# Appendix: Surface temperature under a moving Gaussian electron beam, and the width that enters it

## 1. Premises and conventions

A target fills the half-space $z>0$. It is homogeneous and isotropic, with thermal conductivity $k$, heat capacity per volume $\rho c$ and diffusivity $\kappa=k/(\rho c)$, all independent of temperature. An electron beam deposits the power $P$ in the surface plane $z=0$. The surface loses no heat to the vacuum, and the target is at a uniform temperature before the beam arrives. The symbol $\Theta$ denotes the temperature rise above that value.

The beam centre moves along $x$ at constant speed $v$. At distance $r$ from the centre the absorbed flux is

$$q(r)=\frac{P}{\pi w^2}\,e^{-r^2/w^2}. \tag{1}$$

The length $w$ is the **1/e radius**: at $r=w$ the flux has fallen to $1/e$ of its central value. The prefactor makes the integral of $q$ over the surface equal to $P$. The quantity sought is the steady value of $\Theta$ at the beam centre, in the frame that moves with the beam.

The numerical case is a model silicon target under a beam of electron energy 2 keV and current 1 µA, with $w=$ 1 µm and $v=$ 0.1 m/s. The conductivity is 130 W/(m K), a compiled value (Ioffe Institute). Two parameters are assumed: a heat capacity per volume of 1.6 J/(cm³ K), and a fraction 0.8 of the beam power that stays in the target as heat. The absorbed power is then $P=$ 0.00160 W. Since the deposition depth is set to zero, the electron energy enters through $P$ alone.

## 2. An incorrect attempt

**The derivation in this section is wrong, and so is its result (3).** It is written out so that the fault can be located.

> The attempt follows the heat by its age $s$, the time since it was deposited. Conduction spreads heat from a surface point into a Gaussian whose variance along each surface axis is $2\kappa s$. The attempt then reads $w$ as the width of the Gaussian beam and assigns the beam the variance $w^2$ along each axis. Adding the variances, it obtains $w^2+2\kappa s$, and for the surface distribution of heat of age $s$, per unit of deposited energy,
>
> $$g_{\text{wrong}}(r,s)=\frac{1}{\pi(2w^2+4\kappa s)}\exp\!\left(-\frac{r^2}{2w^2+4\kappa s}\right). \tag{2}$$
>
> Heat of age $s$ was deposited around a point a distance $vs$ behind the present beam centre. Spreading into the depth contributes the factor $1/\sqrt{\pi\kappa s}$ at the surface. The attempt sums over all ages and finds
>
> $$\Theta_{\text{wrong}}=\frac{P}{\rho c\,\pi^{3/2}\sqrt{\kappa}}\int_0^\infty\frac{\exp\!\left[-v^2s^2/(2w^2+4\kappa s)\right]}{\sqrt{s}\,(2w^2+4\kappa s)}\,ds, \tag{3}$$
>
> with the slow-scan limit
>
> $$\Theta_{\text{wrong}}\to\frac{P}{2\sqrt{2\pi}\,k\,w}\qquad(v\to0). \tag{4}$$
>
> For the silicon model, (3) gives a rise of 2.45 K. **This value is wrong.**

## 3. The symptom

The limit $v\to0$ can be found without any reference to time. A steady point source of power $p_0$ on the insulated surface sends its heat through hemispheres of area $2\pi r^2$. Hence $-k\,d\Theta/dr=p_0/(2\pi r^2)$, and with $\Theta\to0$ far away

$$\Theta=\frac{p_0}{2\pi k r}. \tag{5}$$

A ring of the beam between $r$ and $r+dr$ carries the power $2\pi r\,q(r)\,dr$. By (5) it raises the centre by $q(r)\,dr/k$. Summing the rings gives

$$\Theta_0=\frac1k\int_0^\infty q(r)\,dr=\frac{P}{\pi w^2k}\cdot\frac{\sqrt\pi\,w}{2}=\frac{P}{2\sqrt\pi\,k\,w}. \tag{6}$$

The limit (4) is smaller than (6) by the factor $\sqrt2$. Both are meant to describe the same flux (1) on the same target, so the attempt contains an error.

A check of the total energy does not reveal it. The distribution (2) integrates to one over the surface at every age, whatever variance is assigned to the beam. The error changes how the power is distributed and leaves its total intact.

## 4. The faulty line

At age zero no conduction has taken place, so the distribution of heat must equal the normalised beam profile $q/P$. Setting $s=0$ in (2) gives instead

$$g_{\text{wrong}}(r,0)=\frac{1}{2\pi w^2}\,e^{-r^2/(2w^2)}. \tag{7}$$

Its central value is half that of (1) divided by $P$. The fault is therefore present before any heat flows, and it lies in the sentence that assigns the beam the variance $w^2$.

The variance follows from (1). By symmetry $\langle x^2\rangle=\langle r^2\rangle/2$, so

$$\sigma^2=\langle x^2\rangle=\frac12\int_0^\infty r^2\,\frac{e^{-r^2/w^2}}{\pi w^2}\,2\pi r\,dr=\frac{w^2}{2},\qquad w=\sqrt2\,\sigma. \tag{8}$$

The attempt used the 1/e radius $w$ where the standard deviation $\sigma=w/\sqrt2$ belongs. With the variance $w^2/2$, the sum of variances is $w^2/2+2\kappa s$. Twice this sum is $w^2+4\kappa s$, which must replace $2w^2+4\kappa s$ throughout.

## 5. The mended derivation

### Heat of a single age

Unit energy is released at a surface point at age zero. The temperature rise it causes is a product of a factor for the depth and a factor for the surface plane:

$$\frac{1}{\rho c}\cdot\frac{e^{-z^2/(4\kappa s)}}{\sqrt{\pi\kappa s}}\cdot\frac{e^{-r^2/(4\kappa s)}}{4\pi\kappa s}. \tag{9}$$

Each factor solves the diffusion equation in its own coordinates, so the product solves it in three dimensions. The derivative with respect to $z$ vanishes at $z=0$, as the insulated surface requires. The depth factor integrates to one over $0<z<\infty$ and the lateral factor to one over the plane, so the energy contained is one unit.

The beam releases its energy over the profile (1), and the lateral factor must be convolved with that profile. For one axis, write $A=w^2$ and $B=4\kappa s$. The exponent of the convolution is rearranged by completing the square:

$$\frac{u^2}{A}+\frac{(x-u)^2}{B}=\frac{A+B}{AB}\left(u-\frac{Ax}{A+B}\right)^2+\frac{x^2}{A+B}. \tag{10}$$

Integration over $u$ leaves $e^{-x^2/(A+B)}/\sqrt{\pi(A+B)}$. The product of the results for the two axes is

$$g(r,s)=\frac{1}{\pi(w^2+4\kappa s)}\exp\!\left(-\frac{r^2}{w^2+4\kappa s}\right). \tag{11}$$

At $s=0$ this equals $q/P$, so it passes the test that (2) fails.

### Sum over ages

During an interval $ds$ the beam delivers the energy $P\,ds$. Heat of age $s$ is centred a distance $vs$ behind the present beam centre. Setting $z=0$ and $r=vs$ and summing over all ages yields the steady temperature rise at the beam centre:

$$\boxed{\;\Theta=\frac{P}{\rho c\,\pi^{3/2}\sqrt\kappa}\int_0^\infty\frac{\exp\!\left[-v^2s^2/(w^2+4\kappa s)\right]}{\sqrt s\,(w^2+4\kappa s)}\,ds\;} \tag{12}$$

The integral converges, since its integrand grows as $s^{-1/2}$ towards $s=0$ and is bounded by a multiple of $s^{-3/2}$ at large $s$.

### Scaled form

The substitution $s=w^2x^2/(4\kappa)$ collects the speed into one number,

$$p=\frac{vw}{4\kappa}, \tag{13}$$

which is the ratio of the diffusion time $w^2/(4\kappa)$ to the transit time $w/v$. Equation (12) becomes

$$\Theta=\frac{P}{2\sqrt\pi\,k\,w}\,F(p),\qquad F(p)=\frac2\pi\int_0^\infty\frac{dx}{1+x^2}\exp\!\left(-\frac{p^2x^4}{1+x^2}\right). \tag{14}$$

As $p$ falls to zero, the integrand rises monotonically to $1/(1+x^2)$, whose integral is $\pi/2$. Hence $F(0)=1$, and the slow-scan limit is

$$\Theta\to\frac{P}{2\sqrt\pi\,k\,w}\qquad(v\to0), \tag{15}$$

in agreement with (6).

For fast scans, put $x=y/\sqrt p$. The integrand then tends to $e^{-y^4}$. For $p\ge1$ it is bounded by the integrable function $\exp[-y^4/(1+y^2)]$, so limit and integral may be exchanged:

$$F(p)\to\frac{2}{\pi\sqrt p}\int_0^\infty e^{-y^4}dy=\frac{\Gamma(1/4)}{2\pi\sqrt p}\qquad(p\to\infty). \tag{16}$$

### A second route at finite speed

The superposition of Section 3 extends to a moving beam and tests (14) without the convolution. Let an observation point lie at $(\xi,\eta)$ relative to a point source moving along $+\xi$, and let $R=\sqrt{\xi^2+\eta^2}$. The source of age $s$ was displaced by $-vs$. Summing (9) over ages at $z=0$ gives, per unit power,

$$\frac{1}{\rho c}\int_0^\infty\frac{\exp\!\left\{-[(\xi+vs)^2+\eta^2]/(4\kappa s)\right\}}{4(\pi\kappa s)^{3/2}}\,ds=\frac{1}{2\pi kR}\,e^{-v(R+\xi)/(2\kappa)}. \tag{17}$$

This uses $\int_0^\infty s^{-3/2}e^{-a/s-bs}ds=\sqrt{\pi/a}\;e^{-2\sqrt{ab}}$ with $a=R^2/(4\kappa)$ and $b=v^2/(4\kappa)$.

For the beam centre, a source element at radius $r$ has $R=r$, while $\xi$ takes the values $r\cos\varphi$ around the ring. The average of $e^{-(vr/2\kappa)\cos\varphi}$ over $\varphi$ is the modified Bessel function $I_0(vr/2\kappa)$. With $r=wy$ the sum over rings becomes

$$F(p)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-y^2}\,e^{-2py}\,I_0(2py)\,dy. \tag{18}$$

Equations (14) and (18) are two expressions for the same function. The second also bounds the effect of the motion. The factor $e^{-2py}I_0(2py)$ is the average of $e^{-2py(1+\cos\varphi)}$, and $e^{-t}\ge1-t$ for every $t\ge0$. The average is therefore at least $1-2py$, which gives

$$0\le1-F(p)\le\frac{2p}{\sqrt\pi}. \tag{19}$$

The same average shows that $F$ decreases as $p$ grows.

## 6. The size of the error

### Dependence on scan speed

The wrong result (3) is the correct function (12) with $w$ replaced by $\sqrt2\,w$. In scaled form the ratio is

$$\frac{\Theta_{\text{wrong}}}{\Theta}=\frac{F(\sqrt2\,p)}{\sqrt2\,F(p)}. \tag{20}$$

For slow scans it tends to $2^{-1/2}=$ 0.707. For fast scans (16) supplies a further factor $2^{-1/4}$, and the ratio tends to $2^{-3/4}=$ 0.595. Because $F$ decreases, the ratio never exceeds $2^{-1/2}$. The slip thus underestimates the temperature rise at every speed, and no single correction factor repairs (3) at all speeds.

### The silicon model

The diffusivity is $\kappa=$ 8.12 × 10⁻⁵ m²/s, and the speed parameter is $p=$ 3.08 × 10⁻⁴. By (19), the motion lowers the temperature rise by at most a fraction 3.47 × 10⁻⁴ of its stationary value. The results are:

| Quantity | Value |
|---|---|
| Stationary beam, (15) | 3.4719 K |
| Moving beam, correct, (12) | 3.4707 K |
| Moving beam, wrong, (3) | 2.4538 K |
| Correct minus wrong | 1.02 K |
| Shortfall relative to the correct value | 29.3 % |

The correct rise under the moving beam is 3.47 K. The slip removes 1.02 K of it.

The temperature rise at the beam centre is plotted against the scan speed $v$ for the silicon model, with the absorbed power fixed at 0.00160 W, the 1/e radius at 1 µm and the material parameters unchanged. Both the correct and the wrong result are nearly constant for slow scans and fall at high speeds, and the wrong curve lies below the correct one throughout.

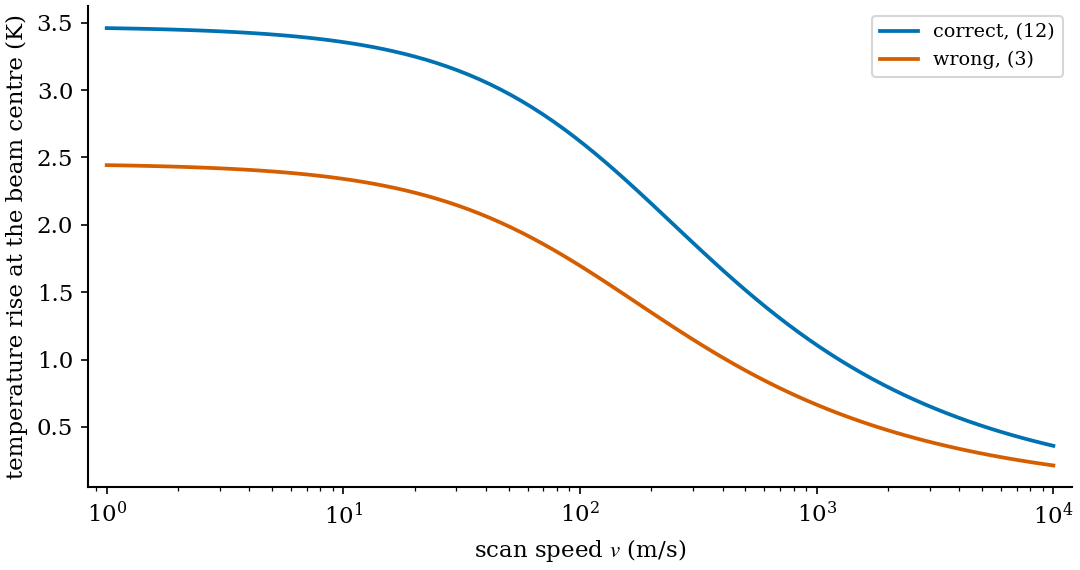

With the same target, power and radius, higher speeds give the following values. The speed in each row follows from (13).

| $p$ | $v$ (m/s) | Correct rise (K) | Wrong rise (K) | Ratio (20) |
|---|---|---|---|---|
| 1/10 | 32.5 | 3.13 | 2.13 | 0.680 |
| 1 | 325 | 1.81 | 1.11 | 0.614 |
| 10 | 3250 | 0.628 | 0.374 | 0.596 |

The slip also affects a power limit derived from a permitted temperature rise. Solving (15) for the power gives $P=2\sqrt\pi\,k\,w\,\Theta$, whereas (4) gives a power larger by $\sqrt2$. In the slow-scan limit, a beam set by the wrong formula therefore heats its centre to $\sqrt2$ times the permitted rise.

## 7. Translating a stated beam width

The same number of micrometres describes different beams, depending on which width it denotes. Besides $w$ and $\sigma$, a profile may be specified by its full width at half maximum $D$. Setting $e^{-r^2/w^2}=1/2$ at $r=D/2$ gives $D=2w\sqrt{\ln2}$. In the slow-scan limit (15) the three descriptions read

$$\Theta_0=\frac{P}{2\sqrt\pi\,k\,w}=\frac{P}{2\sqrt{2\pi}\,k\,\sigma}=\frac{P\sqrt{\ln2}}{\sqrt\pi\,k\,D}. \tag{21}$$

The middle form has the same coefficient as (4). That coefficient is correct when the length beside it is the standard deviation, and wrong when it is the 1/e radius.

For the power and conductivity of the silicon model, a width of 1 µm leads to these stationary temperature rises:

| Meaning of the stated width | $w$ to be used in (12) (µm) | $\Theta_0$ (K) |
|---|---|---|
| 1/e radius $w$ | 1 | 3.47 |
| Standard deviation $\sigma$ | 1.41 | 2.46 |
| Full width at half maximum $D$ | 0.601 | 5.78 |

The enclosed power distinguishes the first two meanings. Integrating (1) over a disc of radius $r$ gives the fraction $1-e^{-r^2/w^2}$. A disc of radius $w$ contains 63.2 % of the power, and a disc of radius $\sigma$ contains 39.3 %. Once the width has been converted to $w$, equation (12) applies under the premises of Section 1.